\section*{Omega labelling of one-electron spinors in linear molecules}

\subsection*{1. Premises and conventions}

One electron of mass $m_e$ moves in the field of nuclei fixed on the $z$ axis. Cylindrical coordinates are defined by $x=\rho\cos\varphi$ and $y=\rho\sin\varphi$. The Dirac equation is $h\psi=E\psi$, with
\begin{equation}\label{eq:h}
h = c\,\boldsymbol{\alpha}\cdot\mathbf{p} + \gamma^0 m_e c^2 + V(\rho,z), \qquad \mathbf{p} = -i\hbar\nabla .
\end{equation}
We use the standard representation, written in $2\times2$ blocks,
\begin{equation}
\alpha_k = \begin{pmatrix}0&\sigma_k\\ \sigma_k&0\end{pmatrix}, \qquad
\gamma^0 = \begin{pmatrix}1&0\\ 0&-1\end{pmatrix}, \qquad
\Sigma_k = \begin{pmatrix}\sigma_k&0\\ 0&\sigma_k\end{pmatrix},
\end{equation}
with the Pauli matrices
\begin{equation}
\sigma_x = \begin{pmatrix}0&1\\ 1&0\end{pmatrix}, \qquad
\sigma_y = \begin{pmatrix}0&-i\\ i&0\end{pmatrix}, \qquad
\sigma_z = \begin{pmatrix}1&0\\ 0&-1\end{pmatrix}.
\end{equation}
The components are ordered as $\psi=(\psi^{L\alpha},\psi^{L\beta},\psi^{S\alpha},\psi^{S\beta})^T$. Here $L$ and $S$ denote the large (upper) and small (lower) two-spinors. The spin labels $\alpha$ and $\beta$ stand for the eigenvalues $+1$ and $-1$ of $\Sigma_z$. The energy counted from the rest energy is $\varepsilon=E-m_ec^2$.

The derivation rests on three premises.
\begin{itemize}
\item[(P1)] The potential energy $V$ is real, local, independent of $\varphi$ and smooth away from the nuclei. It multiplies the unit matrix and may include a static mean field of the other electrons. There is no vector potential.
\item[(P2)] The operator $h$ is self-adjoint on a domain that is invariant under rotations about the axis and under time reversal. The states considered are normalisable, have single-valued components and belong to levels of finite degeneracy.
\item[(P3)] Away from the nuclei, $2m_ec^2+\varepsilon-V>0$. This premise is used from Section 6 on.
\end{itemize}

\subsection*{2. The conserved projection}

The orbital angular momentum about the axis is $l_z=xp_y-yp_x=-i\hbar\,\partial_\varphi$. The canonical commutation relations give
\begin{equation}
[l_z,p_x] = i\hbar p_y, \qquad [l_z,p_y] = -i\hbar p_x, \qquad [l_z,p_z] = 0 .
\end{equation}
The operator $l_z$ commutes with constant matrices, and $[l_z,V]=-i\hbar\,\partial_\varphi V=0$ by (P1). The kinetic term of \eqref{eq:h} is left:
\begin{equation}\label{eq:lz}
[l_z,h] = i\hbar c\,(\alpha_x p_y - \alpha_y p_x).
\end{equation}
Since $\alpha_x$ and $\alpha_y$ anticommute and square to one, the bracket on the right squares to $p_x^2+p_y^2$. It is therefore not the zero operator, and $l_z$ is not conserved.

The matrix $\Sigma_z$ commutes with $\gamma^0$ and with $V$. The commutator $[\Sigma_z,\alpha_k]$ has the off-diagonal blocks $[\sigma_z,\sigma_k]$, so
\begin{equation}
[\Sigma_z,\alpha_x] = 2i\alpha_y, \qquad [\Sigma_z,\alpha_y] = -2i\alpha_x, \qquad [\Sigma_z,\alpha_z] = 0 .
\end{equation}
It follows that
\begin{equation}\label{eq:sz}
\left[\tfrac{\hbar}{2}\Sigma_z,h\right] = i\hbar c\,(\alpha_y p_x - \alpha_x p_y).
\end{equation}
The right-hand sides of \eqref{eq:lz} and \eqref{eq:sz} cancel in the sum:
\begin{equation}\label{eq:jz}
[j_z,h] = 0, \qquad j_z = l_z + \tfrac{\hbar}{2}\Sigma_z .
\end{equation}
Thus $j_z$ maps each eigenspace of $h$ into itself. By (P2) that space has finite dimension, and the Hermitian operator $j_z$ can be diagonalised in it. The eigenspinors can be chosen such that
\begin{equation}\label{eq:eig}
h\psi_\omega = E\psi_\omega, \qquad j_z\psi_\omega = \hbar\omega\,\psi_\omega .
\end{equation}
This defines the signed, dimensionless projection $\omega$. For any two spinors of definite projection, a matrix element of \eqref{eq:jz} gives $(\omega-\omega')\langle\psi_\omega|h|\psi_{\omega'}\rangle=0$. Hence $h$ is block diagonal in $\omega$.

\subsection*{3. Azimuthal form of a spinor}

The matrix $\Sigma_z=\mathrm{diag}(1,-1,1,-1)$ is diagonal, so the second equation of \eqref{eq:eig} separates into one equation for each component. For $X=L,S$,
\begin{equation}
-i\,\partial_\varphi\psi^{X\alpha} = \left(\omega-\tfrac12\right)\psi^{X\alpha}, \qquad
-i\,\partial_\varphi\psi^{X\beta} = \left(\omega+\tfrac12\right)\psi^{X\beta}.
\end{equation}
Each solution is an exponential in $\varphi$ times a function of $\rho$ and $z$:
\begin{equation}\label{eq:form}
\psi_\omega = \frac{1}{\sqrt{2\pi}}
\begin{pmatrix}
f_1(\rho,z)\,e^{i(\omega-1/2)\varphi}\\
f_2(\rho,z)\,e^{i(\omega+1/2)\varphi}\\
i g_1(\rho,z)\,e^{i(\omega-1/2)\varphi}\\
i g_2(\rho,z)\,e^{i(\omega+1/2)\varphi}
\end{pmatrix}.
\end{equation}
The factor $i$ in the small components is a convention. Single-valuedness under $\varphi\to\varphi+2\pi$ requires $\omega\mp\frac12$ to be integers, so
\begin{equation}\label{eq:half}
\omega = \pm\tfrac12,\ \pm\tfrac32,\ \pm\tfrac52,\ \dots
\end{equation}
From here on $m=\omega-\frac12$. Both $\alpha$ components have the orbital projection $m$, and both $\beta$ components have $m+1$.

A component that is continuous at a point of the axis has a value there that cannot depend on $\varphi$. It must vanish at that point unless its orbital projection is zero. A spinor with $|\omega|\ge\frac32$ therefore vanishes at each point of the axis at which it is continuous.

Define the spin weights of a normalised spinor by
\begin{equation}
w_\alpha = \iint \left(|f_1|^2+|g_1|^2\right)\rho\,d\rho\,dz, \qquad
w_\beta = \iint \left(|f_2|^2+|g_2|^2\right)\rho\,d\rho\,dz,
\end{equation}
so that $w_\alpha+w_\beta=1$. Weighting the eigenvalues of the components gives
\begin{equation}\label{eq:exp}
\langle l_z\rangle = \hbar\,(m+w_\beta), \qquad
\left\langle \tfrac{\hbar}{2}\Sigma_z\right\rangle = \hbar\left(\tfrac12-w_\beta\right).
\end{equation}
The weight $w_\beta$ drops out of the sum, which is $\hbar\omega$.

\subsection*{4. Equations in the meridian plane}

The chain rule gives $\partial_x\pm i\partial_y=e^{\pm i\varphi}(\partial_\rho\pm i\rho^{-1}\partial_\varphi)$. Therefore
\begin{equation}\label{eq:sp}
\boldsymbol{\sigma}\cdot\mathbf{p} = -i\hbar
\begin{pmatrix}
\partial_z & e^{-i\varphi}\left(\partial_\rho-\dfrac{i}{\rho}\partial_\varphi\right)\\[2ex]
e^{i\varphi}\left(\partial_\rho+\dfrac{i}{\rho}\partial_\varphi\right) & -\partial_z
\end{pmatrix}.
\end{equation}
Collect the amplitudes in $f=(f_1,f_2)^T$ and $g=(g_1,g_2)^T$, and the phases in
\begin{equation}
U_\omega = \frac{1}{\sqrt{2\pi}}\,\mathrm{diag}\left(e^{i(\omega-1/2)\varphi},\,e^{i(\omega+1/2)\varphi}\right).
\end{equation}
Then $\psi^L=U_\omega f$ and $\psi^S=iU_\omega g$. In \eqref{eq:sp} the derivative $\partial_\varphi$ becomes $im$ on an $\alpha$ component and $i(m+1)$ on a $\beta$ component. The factors $e^{\pm i\varphi}$ turn one of the two phases into the other. Hence
\begin{equation}\label{eq:D}
\boldsymbol{\sigma}\cdot\mathbf{p}\;U_\omega f = -i\hbar\,U_\omega D_\omega f, \qquad
D_\omega = \begin{pmatrix}
\partial_z & \partial_\rho+\dfrac{\omega+1/2}{\rho}\\[2ex]
\partial_\rho-\dfrac{\omega-1/2}{\rho} & -\partial_z
\end{pmatrix}.
\end{equation}
In two-spinor form the Dirac equation reads
\begin{equation}\label{eq:two}
(V-\varepsilon)\psi^L + c\,\boldsymbol{\sigma}\cdot\mathbf{p}\,\psi^S = 0, \qquad
c\,\boldsymbol{\sigma}\cdot\mathbf{p}\,\psi^L + (V-\varepsilon-2m_ec^2)\psi^S = 0 .
\end{equation}
Insert \eqref{eq:D}, then cancel $U_\omega$ from the first equation and $iU_\omega$ from the second:
\begin{equation}\label{eq:red}
(V-\varepsilon)f + \hbar c\,D_\omega g = 0, \qquad
(V-\varepsilon-2m_ec^2)g - \hbar c\,D_\omega f = 0 .
\end{equation}
The angle has disappeared, and all coefficients are real. The real and imaginary parts of a solution solve \eqref{eq:red} separately, so we take $f$ and $g$ real.

\subsection*{5. Time reversal}

Let $K_0$ denote complex conjugation. We fix the phase of the time-reversal operator by
\begin{equation}
K = -i\Sigma_y K_0 = \begin{pmatrix}J&0\\ 0&J\end{pmatrix}K_0, \qquad
J = -i\sigma_y = \begin{pmatrix}0&-1\\ 1&0\end{pmatrix}.
\end{equation}
The operator $K$ is antiunitary. Since $J$ is real and $J^2=-1$, we have $K^2=-1$. On the spin functions, $K\alpha=\beta$ and $K\beta=-\alpha$.

The matrices $\sigma_x$ and $\sigma_z$ are real and anticommute with $J$, while $\sigma_y$ is imaginary and commutes with $J$. In all three cases $J\sigma_k^*J^{-1}=-\sigma_k$. Conjugation reverses $\mathbf{p}=-i\hbar\nabla$ and leaves the coordinates alone. Thus
\begin{equation}
K\alpha_kK^{-1} = -\alpha_k, \quad K\Sigma_kK^{-1} = -\Sigma_k, \quad
K\mathbf{p}K^{-1} = -\mathbf{p}, \quad Kl_zK^{-1} = -l_z .
\end{equation}
The two signs cancel in $\boldsymbol{\alpha}\cdot\mathbf{p}$. The matrix $\gamma^0$ is unchanged, and so is $V$, which is real by (P1). Therefore
\begin{equation}
KhK^{-1} = h, \qquad Kj_zK^{-1} = -j_z .
\end{equation}
Apply $K$ to \eqref{eq:eig}. The eigenvalues are real and pass through $K$:
\begin{equation}\label{eq:kramers}
h\,(K\psi_\omega) = E\,(K\psi_\omega), \qquad j_z\,(K\psi_\omega) = -\hbar\omega\,(K\psi_\omega).
\end{equation}
So $K$ maps $\omega$ to $-\omega$ at the same energy. By \eqref{eq:half}, $\omega\ne-\omega$, and the two spinors are orthogonal: they form a Kramers pair. The map is one-to-one, so each level has even degeneracy, and it suffices to solve \eqref{eq:red} for $\omega>0$.

The partner follows from $JU_\omega^*=U_{-\omega}J$ and from the conjugation of the factor $i$ in $\psi^S$:
\begin{equation}
K\psi_\omega = \frac{1}{\sqrt{2\pi}}
\begin{pmatrix}
-f_2\,e^{-i(\omega+1/2)\varphi}\\
f_1\,e^{-i(\omega-1/2)\varphi}\\
i g_2\,e^{-i(\omega+1/2)\varphi}\\
-i g_1\,e^{-i(\omega-1/2)\varphi}
\end{pmatrix}.
\end{equation}
This is the form \eqref{eq:form} for $-\omega$, with the amplitudes $Jf$ and $-Jg$. Multiplying out gives $D_{-\omega}J=-JD_\omega$, so these amplitudes solve \eqref{eq:red} for $-\omega$. The weights $w_\alpha$ and $w_\beta$ are exchanged.

\subsection*{6. Which orbital characters mix}

A function with orbital projection of magnitude $\lambda=0,1,2$ is said to have $\sigma$, $\pi$, $\delta$ character. Equation \eqref{eq:form} assigns the following projections and characters.
\begin{center}
\begin{tabular}{ccc}
\hline
$\omega$ & $\alpha$ components & $\beta$ components\\
\hline
$+1/2$ & $0\ (\sigma)$ & $+1\ (\pi)$\\
$-1/2$ & $-1\ (\pi)$ & $0\ (\sigma)$\\
$+3/2$ & $+1\ (\pi)$ & $+2\ (\delta)$\\
$-3/2$ & $-2\ (\delta)$ & $-1\ (\pi)$\\
\hline
\end{tabular}
\end{center}
A spinor with $|\omega|=\frac12$ can thus mix $\sigma$ with $\pi$, and one with $|\omega|=\frac32$ can mix $\pi$ with $\delta$. The two values of $\lambda$ differ by one, so no spinor of definite $\omega$ contains both $\sigma$ and $\delta$.

To find the operator that does the mixing, eliminate the small component. By (P3) we may define
\begin{equation}\label{eq:B}
B = \frac{c^2}{2m_ec^2+\varepsilon-V}, \qquad \nabla B = \frac{B^2}{c^2}\,\nabla V .
\end{equation}
The second equation of \eqref{eq:red} gives $g$, and the first becomes an equation for $f$:
\begin{equation}\label{eq:elim}
g = -\frac{\hbar B}{c}\,D_\omega f, \qquad -\hbar^2 D_\omega B D_\omega f + Vf = \varepsilon f .
\end{equation}
Write $B_\rho=\partial_\rho B$ and $B_z=\partial_z B$. The product rule yields
\begin{equation}
D_\omega B D_\omega = B D_\omega^2 + \begin{pmatrix}B_z&B_\rho\\ B_\rho&-B_z\end{pmatrix}D_\omega .
\end{equation}
The off-diagonal elements of $D_\omega^2$ vanish because $\partial_z$ commutes with $\partial_\rho$ and with $1/\rho$. The diagonal elements are Laplacians at fixed orbital projection:
\begin{equation}
D_\omega^2 = \mathrm{diag}\left(\nabla_m^2,\,\nabla_{m+1}^2\right), \qquad
\nabla_m^2 = \partial_\rho^2 + \frac{1}{\rho}\,\partial_\rho - \frac{m^2}{\rho^2} + \partial_z^2 .
\end{equation}
With the abbreviation $T_m=-\hbar^2(B\nabla_m^2+B_\rho\partial_\rho+B_z\partial_z)$, the two rows of the equation for $f$ are
\begin{equation}\label{eq:f1}
\left[T_m + V - \varepsilon + \hbar^2\frac{m}{\rho}B_\rho\right]f_1
= \hbar^2\left[B_z\left(\partial_\rho+\frac{m+1}{\rho}\right) - B_\rho\partial_z\right]f_2 ,
\end{equation}
\begin{equation}\label{eq:f2}
\left[T_{m+1} + V - \varepsilon - \hbar^2\frac{m+1}{\rho}B_\rho\right]f_2
= \hbar^2\left[B_\rho\partial_z - B_z\left(\partial_\rho-\frac{m}{\rho}\right)\right]f_1 .
\end{equation}
The right-hand sides couple the two characters. By \eqref{eq:B} they are linear in $\nabla V$.

\emph{Nonrelativistic limit.} Let $c\to\infty$ at fixed $\varepsilon$ and at a point away from the nuclei. Then $B\to1/(2m_e)$, $\nabla B\to0$ and $g\to0$. Equations \eqref{eq:f1} and \eqref{eq:f2} become uncoupled Schr\"odinger equations for the projections $m$ and $m+1$. A $\sigma$ orbital then gives one Kramers pair, with $|\omega|=\frac12$. A pair of orbitals with $\lambda\ge1$ gives two Kramers pairs, with $|\omega|=\lambda\pm\frac12$.

\emph{Labels.} At finite $c$ we name a pair by the character with the larger weight in $\psi^L$ and attach $|\omega|$ as a subscript: $\sigma_{1/2}$, $\pi_{1/2}$, $\pi_{3/2}$, $\delta_{3/2}$. The subscript is a quantum number by \eqref{eq:jz}, whereas the letter reports a weight.

\emph{Condition for a pure $\sigma$ large component.} Put $\omega=\frac12$ and $f_2=0$ in \eqref{eq:f2}. With \eqref{eq:B} this requires
\begin{equation}
(\partial_\rho V)(\partial_z f_1) - (\partial_z V)(\partial_\rho f_1) = 0 .
\end{equation}
If the gradients of $V$ and $f_1$ are linearly independent in some region, $f_2$ cannot vanish identically. An $s$ state $f_1=F(r)$ in a spherical potential, with $r^2=\rho^2+z^2$, meets the condition. Its small component is, by \eqref{eq:elim},
\begin{equation}
g = -\frac{\hbar B}{c}\,\frac{F'(r)}{r}\begin{pmatrix}z\\ \rho\end{pmatrix},
\end{equation}
so even this spinor has a $\pi$ part, namely $g_2$.

\subsection*{7. The coupling in an atomic shell}

Eliminating $\psi^S$ directly from \eqref{eq:two} gives the kinetic operator $\boldsymbol{\sigma}\cdot\mathbf{p}\,B\,\boldsymbol{\sigma}\cdot\mathbf{p}$. Use the Pauli identity $(\boldsymbol{\sigma}\cdot\mathbf{a})(\boldsymbol{\sigma}\cdot\mathbf{b})=\mathbf{a}\cdot\mathbf{b}+i\boldsymbol{\sigma}\cdot(\mathbf{a}\times\mathbf{b})$, valid for vectors that commute with $\boldsymbol{\sigma}$, together with $[\mathbf{p},B]=-i\hbar\nabla B$:
\begin{equation}
\boldsymbol{\sigma}\cdot\mathbf{p}\,B\,\boldsymbol{\sigma}\cdot\mathbf{p}
= \mathbf{p}\cdot B\,\mathbf{p} + \hbar\,\boldsymbol{\sigma}\cdot(\nabla B\times\mathbf{p}).
\end{equation}
The last term is the spin--orbit operator. For a potential that is spherical about the origin, $\nabla B=B'(r)\,\mathbf{r}/r$. With $\mathbf{l}=\mathbf{r}\times\mathbf{p}$ and $\mathbf{s}=\hbar\boldsymbol{\sigma}/2$, the term becomes
\begin{equation}\label{eq:so}
h_{\mathrm{so}} = \xi(r)\,\frac{\mathbf{l}\cdot\mathbf{s}}{\hbar^2}, \qquad \xi(r) = \frac{2\hbar^2B'(r)}{r}.
\end{equation}
Now $\mathbf{l}\cdot\mathbf{s}=l_zs_z+\frac12(l_+s_-+l_-s_+)$. With Condon--Shortley phases, $l_+|\ell,m\rangle=\hbar q\,|\ell,m+1\rangle$, where $q^2=\ell(\ell+1)-m(m+1)$. For $|\omega|\le\ell-\frac12$, in the basis $|\ell,m\rangle\alpha$, $|\ell,m+1\rangle\beta$,
\begin{equation}\label{eq:ls}
\frac{\mathbf{l}\cdot\mathbf{s}}{\hbar^2}
= \frac12\begin{pmatrix}\omega-\frac12&q\\ q&-\omega-\frac12\end{pmatrix}, \qquad
q = \sqrt{\left(\ell+\tfrac12\right)^2-\omega^2}.
\end{equation}
The off-diagonal element is $1/\sqrt2$ for the $\sigma$--$\pi$ coupling in a $p$ shell ($\omega=\frac12$). It is $1$ for the $\pi$--$\delta$ coupling in a $d$ shell ($\omega=\frac32$). For $|\omega|=\ell+\frac12$ the shell holds a single function, on which $\mathbf{l}\cdot\mathbf{s}/\hbar^2$ has the value $\ell/2$.

\subsection*{8. Illustration: a model of the $\sigma_{1/2}$ valence spinor of YbF}

The model has one valence electron in an $s$ and a $p$ shell on the metal atom, with real radial functions. Fluorine enters through an axial potential. We keep the large component, normalise it to one, and represent its Hamiltonian by an energy-independent matrix in the eight spin orbitals. All parameters are assumed, so the results belong to the model and are not data for YbF.

The spin-free part is real and commutes with $l_z$. It thus couples $s$ with $p_0$ and gives $p_{+1}$ and $p_{-1}$ equal energies. The diagonal element of $s$ is the energy zero. We assume diagonal elements $\Delta_\sigma=2.5$~eV for $p_0$ and $\Delta_\pi=2.0$~eV for $p_{\pm1}$, and an $s$--$p_0$ element $t=1.0$~eV. The spin--orbit part is taken as \eqref{eq:so}, with an assumed radial mean $\zeta=0.3$~eV of $\xi$ in the $p$ shell.

The matrix splits into blocks of dimension 3 for $\omega=\pm\frac12$ and dimension 1 for $\omega=\pm\frac32$. The basis has no $\delta$ function, so $p_{+1}\alpha$ is a pure $\pi_{3/2}$ state at $\Delta_\pi+\zeta/2$. For $\omega=\frac12$ write
\begin{equation}\label{eq:val}
\psi_{1/2} = c_s\,s\alpha + c_p\,p_0\alpha + c_\pi\,p_{+1}\beta .
\end{equation}
In this basis \eqref{eq:ls} gives
\begin{equation}
H_{1/2} = \begin{pmatrix}0&t&0\\ t&\Delta_\sigma&\zeta/\sqrt2\\ 0&\zeta/\sqrt2&\Delta'\end{pmatrix}, \qquad
\Delta' = \Delta_\pi - \frac{\zeta}{2} = 1.85\ \mathrm{eV}.
\end{equation}
The first and third rows of the eigenvalue equation give
\begin{equation}\label{eq:coef}
c_p = \frac{\varepsilon}{t}\,c_s, \qquad c_\pi = -\frac{\zeta}{\sqrt2\,(\Delta'-\varepsilon)}\,c_p ,
\end{equation}
and normalisation with $c_s>0$ fixes the coefficients. The second row becomes
\begin{equation}\label{eq:sec}
G(\varepsilon) = \Delta_\sigma - \varepsilon + \frac{t^2}{\varepsilon} - \frac{\zeta^2}{2(\Delta'-\varepsilon)} = 0 .
\end{equation}
Each of the three terms that depend on $\varepsilon$ has a negative derivative. So $G$ falls from $+\infty$ to $-\infty$ on each of the three intervals separated by the poles at $0$ and $\Delta'$, and it has one root in each. Solving \eqref{eq:sec} and using \eqref{eq:coef} gives the three levels with $|\omega|=\frac12$, listed here with the $\pi_{3/2}$ level. Each row is a Kramers pair.
\begin{center}
\begin{tabular}{ccccc}
\hline
label & $\varepsilon$/eV & $c_s^2$ & $c_p^2$ & $c_\pi^2$\\
\hline
$\sigma_{1/2}$ & -0.353 & 0.8883 & 0.1107 & 0.0010\\
$\pi_{1/2}$ & 1.814 & 0.0086 & 0.0283 & 0.9631\\
$\pi_{3/2}$ & 2.150 & 0 & 0 & 1\\
$\sigma_{1/2}$ & 2.889 & 0.1031 & 0.8610 & 0.0359\\
\hline
\end{tabular}
\end{center}
The valence spinor is the lowest level, with $c_s=0.9425$, $c_p=-0.3327$ and $c_\pi=0.0320$. For $\zeta=0$ its $\pi$ coefficient vanishes and its energy is $\frac12\bigl(\Delta_\sigma-\sqrt{\Delta_\sigma^2+4t^2}\bigr)$. The $\sigma$--$\pi$ mixing lowers it from that value by 2.25 meV.

An avoided crossing near $\Delta_\pi=3.0$~eV, where the two upper levels with $|\omega|=\frac12$ exchange their $\sigma$ and $\pi$ characters, shows that the letter can change along a level while the subscript cannot. The figure follows all four Kramers pairs as $\Delta_\pi$ is varied at fixed $\Delta_\sigma=2.5$~eV, $t=1.0$~eV and $\zeta=0.3$~eV. The $\pi_{3/2}$ level crosses the highest $|\omega|=\frac12$ level because the Hamiltonian is block diagonal in $\omega$, and the valence level, far below the others, hardly moves.

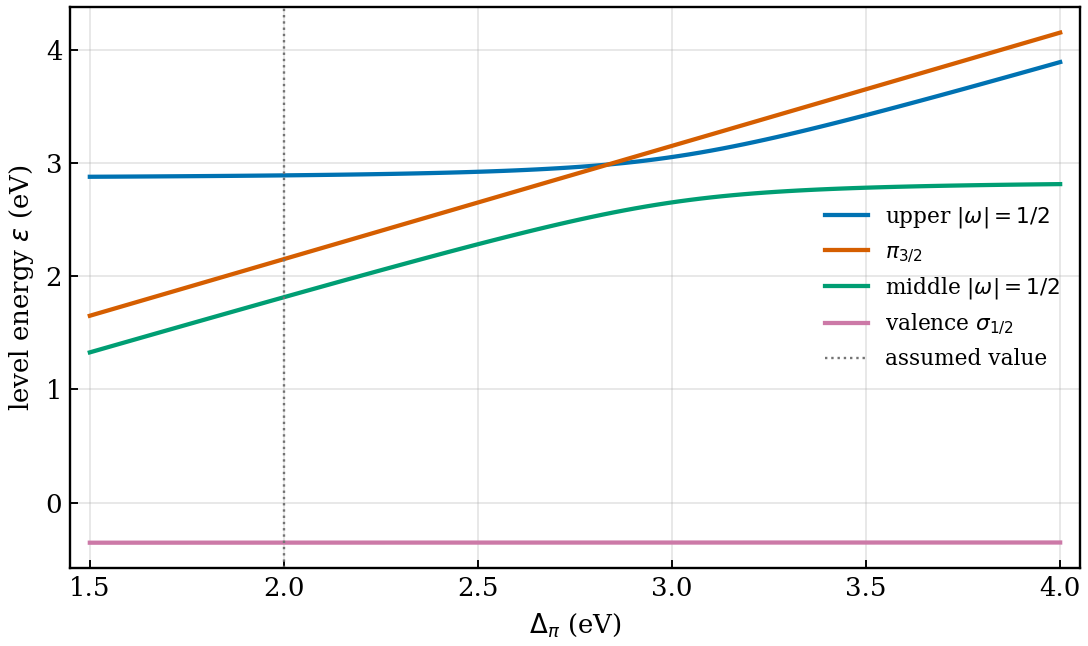

Since $p_{+1}^*=-p_{-1}$ and $K\beta=-\alpha$, the Kramers partner of \eqref{eq:val} is
\begin{equation}
K\psi_{1/2} = c_s\,s\beta + c_p\,p_0\beta + c_\pi\,p_{-1}\alpha ,
\end{equation}
in which each term has $\omega=-\frac12$, as \eqref{eq:kramers} requires.

For $\psi_{1/2}$ the $\beta$ weight is the $\pi$ weight, $w_\beta=c_\pi^2$, equal to 0.103\,\%. Equation \eqref{eq:exp} with $m=0$ then gives
\begin{equation}
\langle l_z\rangle = 0.00103\,\hbar, \qquad
\langle s_z\rangle = 0.49897\,\hbar, \qquad
\langle l_z\rangle + \langle s_z\rangle = \frac{\hbar}{2}.
\end{equation}